Convergence radius of the power series for a transistor with emitter resistance

Distortion analysis expands the current of a transistor in powers of its input voltage. This page derives the range of that expansion for an exponential transistor with series emitter resistance. With V_T the thermal voltage, I_Q the quiescent current, R_E the resistance and T = I_Q R_E/V_T, the radius of convergence is

V_c = V_T √[π² + (1 + T + ln T)²].

The series converges for |v| ≤ V_c and diverges for |v| > V_c. The smallest radius is πV_T, reached at T = 0.278.

1. Premises and conventions

• I is the total current through the emitter junction and through R_E. The collector current is taken as a constant fraction of I, so its series has the same radius.
• The junction obeys I = I_S exp(v_j/V_T), with v_j the junction voltage and V_T = kΘ/q. Here k is the Boltzmann constant, q the elementary charge and Θ the absolute temperature.
• Θ, I_S and R_E > 0 are constant, and the response is static.
• v is the departure of the voltage across junction plus resistor from its quiescent value. At v = 0 the current is I_Q > 0.
• ln of a positive number is real, and i is the imaginary unit.

2. The equation to be inverted

When the current changes from I_Q to I, the resistor takes up R_E(I − I_Q) of the voltage v. The junction receives the rest. Dividing the junction law at I by the same law at I_Q removes I_S:

I/I_Q = exp{[v − R_E(I − I_Q)]/V_T}.

Define y = I/I_Q, x = v/V_T and u = ln y. Taking the logarithm gives

x = g(u), g(u) = u + T(eᵘ − 1).   (1)

Since y = eᵘ, the same equation can be written

y = 1 + (x − u)/T.   (2)

For real u, g′(u) = 1 + Teᵘ is positive and g runs from −∞ to +∞. Each real voltage therefore has one real current, and that current is a smooth function of v. Any limit on the power series must come from complex values of x.

Differentiating (1) gives u′ = 1/(1 + Ty), where the prime on u or y means d/dx. Hence

y′ = y/(1 + Ty),
y″ = y′/(1 + Ty)² = y/(1 + Ty)³,
y‴ = y(1 − 2Ty)/(1 + Ty)⁵.

At x = 0, y = 1. The series y = 1 + a₁x + a₂x² + a₃x³ + … starts with

a₁ = 1/(1 + T), a₂ = 1/[2(1 + T)³], a₃ = (1 − 2T)/[6(1 + T)⁵].

By (2), the series of y and the series of u differ by a constant, a linear term and the factor −1/T. They have the same radius of convergence, so u can be studied in place of y.

3. Where the inverse can be singular

The function g is analytic for all complex u. By the inverse function theorem, a local inverse is analytic wherever g′(u) ≠ 0. The exceptions satisfy

1 + Teᵘ = 0, so u_m = −ln T + iπ(2m + 1), m an integer.

Inserting Teᵘ = −1 into (1) gives the corresponding critical values of x:

x_m = −(1 + T + ln T) + iπ(2m + 1).

All have the same real part. The two nearest to the origin have imaginary parts ±π. Write

f = 1 + T + ln T, x_s = −f + iπ, u_s = −ln T + iπ, ρ = |x_s| = √(π² + f²).

Two things remain to be proved. First, no other kind of singularity lies inside |x| < ρ. Second, the branch of u that describes the transistor, the one with u = 0 at x = 0, is itself singular at x_s. The second point needs proof because g takes the value x_s at other, regular points as well.

4. The radius is at least ρ

Let r be the radius of convergence of the series for u. It is positive because g′(0) = 1 + T ≠ 0. Suppose r < ρ. A power series with finite radius has at least one singular point x* on its circle of convergence. Follow u = p + iκ along the straight line from 0 to x*. There are two cases.

Case A: |u| → ∞ as x → x*. Equation (1) gives Teᵘ = x + T − u, so

Teᵖ = |x + T − u| → ∞.

Thus p → +∞, and p grows as the logarithm of |u|. It follows that p/|u| → 0 and |κ| → ∞. The imaginary part of (1) reads

Teᵖ sin κ = Im x − κ.

If κ → +∞, continuity makes κ pass through arbitrarily large values at which sin κ = 1. There the left side is positive, while the right side is negative once κ > Im x. If κ → −∞, it passes through values with sin κ = −1, where the left side is negative and the right side is eventually positive. Both are contradictions, so Case A cannot occur.

Case B: some sequence of points on the line tends to x* while u stays bounded. A subsequence of the u values then has a limit u*, and continuity gives g(u*) = x*. Since |x*| < ρ, x* is not a critical value, so g′(u*) ≠ 0. Near x* there is an analytic inverse of g with values near u*. Late members of the subsequence lie in the neighbourhood where this inverse is unique. The inverse therefore agrees with u there, and by the identity theorem it agrees on the whole overlap of the two discs. So u continues analytically through x*, which contradicts the choice of x* as a singular point.

Hence r ≥ ρ. The argument used one property of x*: it is not a critical value. It therefore also shows that every point of the circle |x| = ρ other than x_s and its complex conjugate is regular.

5. The radius is at most ρ

Now follow the transistor branch up the vertical segment

x = −f + iY, 0 ≤ Y < π.

Its points obey |x|² = f² + Y² < ρ², so u is analytic along it. At the lower end x is real and u is real. With u = p + iκ, the two parts of (1) are

−f = p + T(eᵖ cos κ − 1),   (3)
Y = κ + Teᵖ sin κ.   (4)

At Y = 0, du/dx is real and positive, so κ starts to increase from zero. By (4), κ = 0 would require Y = 0, and κ = π would require Y = π. Neither value can be reached for 0 < Y < π. Therefore 0 < κ < π on the open segment.

The real part p stays bounded as Y → π. If p → −∞ along a sequence, the right side of (3) tends to −∞. If p → +∞, (4) forces sin κ → 0, so |cos κ| → 1 and the right side of (3) is unbounded. Both contradict the fixed value −f.

So u has limit points as Y → π, and each satisfies (3) and (4) with Y = π and 0 ≤ κ ≤ π. The value κ = 0 is excluded by (4). Two possibilities remain.

(a) 0 < κ < π. Put δ = π − κ. Equation (4) gives Teᵖ = δ/sin δ, hence p = ln(δ/sin δ) − ln T. Inserting this and cos κ = −cos δ into (3) gives

ln(δ/sin δ) + 1 − δ cot δ = 0.

For 0 < δ < π, sin δ < δ makes the logarithm positive. Also δ cot δ < 1: below π/2 this follows from tan δ > δ, and from π/2 onward cot δ ≤ 0. The left side is positive, so this possibility is excluded.

(b) κ = π. Equation (3) becomes p − Teᵖ = −1 − ln T. The left side has the derivative 1 − Teᵖ and a single maximum, at p = −ln T, whose value is −1 − ln T. Hence p = −ln T.

The one limit point is therefore u_s, and u → u_s. There 1 + Teᵘ → 0, so du/dx = 1/(1 + Teᵘ) grows without bound as x → x_s. A function analytic at x_s would have a bounded derivative nearby. So x_s is a singular point of the transistor branch, and r ≤ ρ.

Sections 4 and 5 together give r = ρ. Restoring the voltage scale,

V_c = V_T √[π² + (1 + T + ln T)²].   (5)

6. Dependence on the degeneration

The function f = 1 + T + ln T has the derivative 1 + 1/T > 0 and runs from −∞ to +∞ for T > 0. It has one zero T₀, with

T₀ exp(T₀) = 1/e, T₀ = W(1/e) = 0.2785,

where W is the Lambert function, the inverse of w ↦ w eʷ for w ≥ 0. At fixed V_T the radius falls as T rises to T₀, equals πV_T there, and then increases. For T → 0 it tends to infinity, in agreement with the series of eˣ, which converges everywhere.

The plot below shows the normalised radius V_c/V_T from (5) against T on a logarithmic axis. The curve touches its lower bound π at T₀ = 0.278 and rises on both sides, more steeply towards strong degeneration than towards weak.

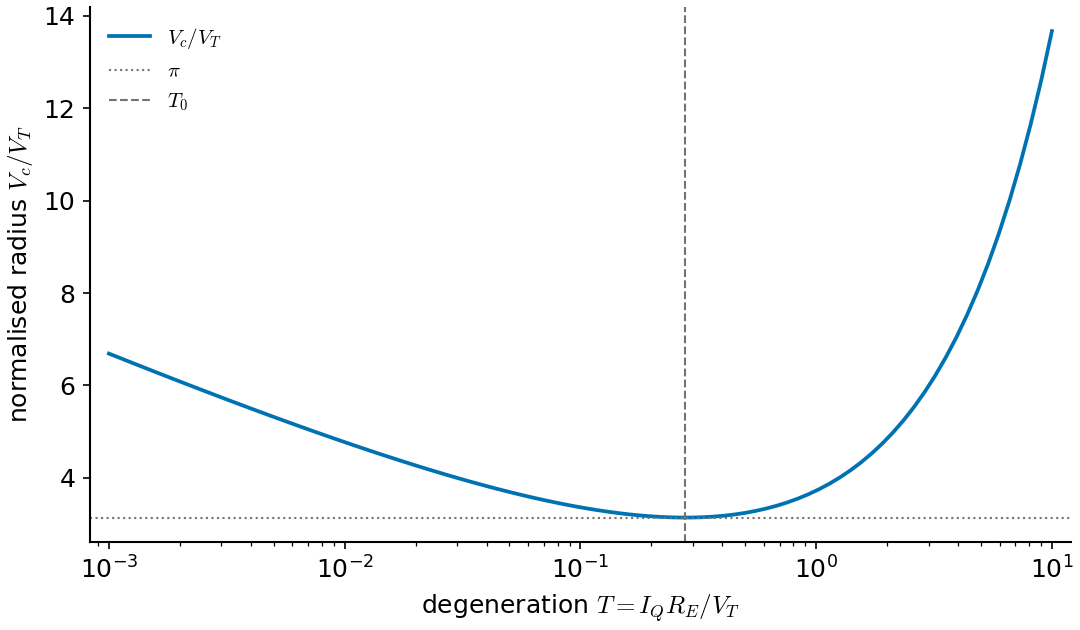

At T = ½ the coefficient a₃ vanishes. Equation (5) still gives the finite value V_c = V_T √[π² + (3/2 − ln 2)²]. A null of the third-order coefficient does not remove the limit on the series.

7. High-order coefficients and the edge of the range

Put u = u_s + δ, where δ is now complex and small. Since T exp(u_s) = −1, equation (1) becomes

x_s − x = e^δ − 1 − δ = δ²/2 + δ³/6 + …

Taking the square root and inverting gives δ as a power series in (x_s − x)^½ with leading term ±√2 (x_s − x)^½. On the segment of Section 5, x_s − x = i(π − Y), whose principal square root has a positive imaginary part. There Im δ = κ − π < 0, which selects the minus sign. With y = −e^δ/T,

y = −1/T + (√2/T)(x_s − x)^½ + terms in (x_s − x), (x_s − x)^(3/2), …

Write x_s = ρe^{iψ} with 0 < ψ < π, so cos ψ = −f/ρ. The coefficient of zⁿ in (1 − z)^½ is −[1 + O(1/n)]/(2√π n^(3/2)). By Section 4, x_s and its conjugate are the only singular points on the circle. Darboux's theorem then allows their contributions to be added:

aₙ = −(1/T) √(2/π) ρ^(½−n) n^(−3/2) {cos[(n − ½)ψ] + O(1/n)}.   (6)

At |x| = ρ the terms are bounded by a constant times n^(−3/2). The series therefore converges absolutely on the circle too, including the real voltages v = ±V_c.

For a drive v = A cos ωt with A ≤ V_c, the powers of the cosine may be expanded and regrouped into harmonics, because the convergence is absolute. For A > V_c the power series diverges during the part of each cycle in which |v| > V_c, although the current itself remains finite and smooth.

8. A formula for every coefficient

Cauchy's formula on a small circle about x = 0, followed by integration by parts and the substitution x = g(u), gives

aₙ = (1/2πi) ∮ y x^(−n−1) dx = (1/2πi n) ∮ eᵘ g(u)^(−n) du, n ≥ 1.

The u contour may be widened to |u| = 1 if g has no zero in 0 < |u| ≤ 1. In that region |eᵘ − 1 − u| ≤ (e − 2)|u|, by the exponential series. Hence

|g(u)| ≥ |u| [1 + T − (e − 2)T] > 0.

Set u = e^{iφ} and g(u) = G e^{iα}, with G = |g|. For 0 < φ < π,

Re g = cos φ + T[e^{cos φ} cos(sin φ) − 1],
Im g = sin φ + T e^{cos φ} sin(sin φ) > 0,

so α = arccos(Re g/G). The contributions from φ and −φ are complex conjugates, and

aₙ = (1/πn) ∫₀^π e^{cos φ} G^(−n) cos(φ + sin φ − nα) dφ.   (7)

The partial sum through order N is S_N(x) = 1 + Σ aₙxⁿ, n = 1 … N, with aₙ from (7).

9. Illustration: a ballasted InGaP/GaAs HBT at 380 K

Consider a model heterojunction bipolar transistor of the InGaP/GaAs type that obeys the premises of Section 1. The junction is held at 380 K, the quiescent current is 10 mA, and the ballast resistance is an assumed 5 Ω. Since I_S has cancelled, no further junction parameter is needed. The results are those of this model.

Thermal voltage: V_T = 32.7 mV.
Degeneration: T = I_Q R_E/V_T = 1.53.
Offset: f = 1 + T + ln T = 2.95.
Normalised radius: ρ = √(π² + f²) = 4.31.
Radius in voltage: V_c = ρV_T = 141 mV.

The nearest singular voltages are −96.6 ± i 103 mV. At the same temperature and current, the smallest possible radius, πV_T = 103 mV, would occur at R_E = T₀V_T/I_Q = 0.912 Ω.

Now compare one voltage on each side of V_c. Solving ln y + T(y − 1) = x for real y gives

at v = 100 mV: I = 24.2 mA,
at v = 200 mV: I = 40.8 mA.

The deviation of the partial sum, I_Q S_N − I, is:

N = 6: −0.039 mA at 100 mV; −3.8 mA at 200 mV
N = 10: 0.0044 mA at 100 mV; 6.9 mA at 200 mV
N = 14: −6.4 × 10⁻⁴ mA at 100 mV; −16 mA at 200 mV
N = 18: 1.0 × 10⁻⁴ mA at 100 mV; 42 mA at 200 mV

At the lower voltage the deviation shrinks in magnitude from each listed order to the next. At the higher voltage it grows in magnitude from each listed order to the next. By (5) the series diverges there, since the voltage exceeds V_c = 141 mV.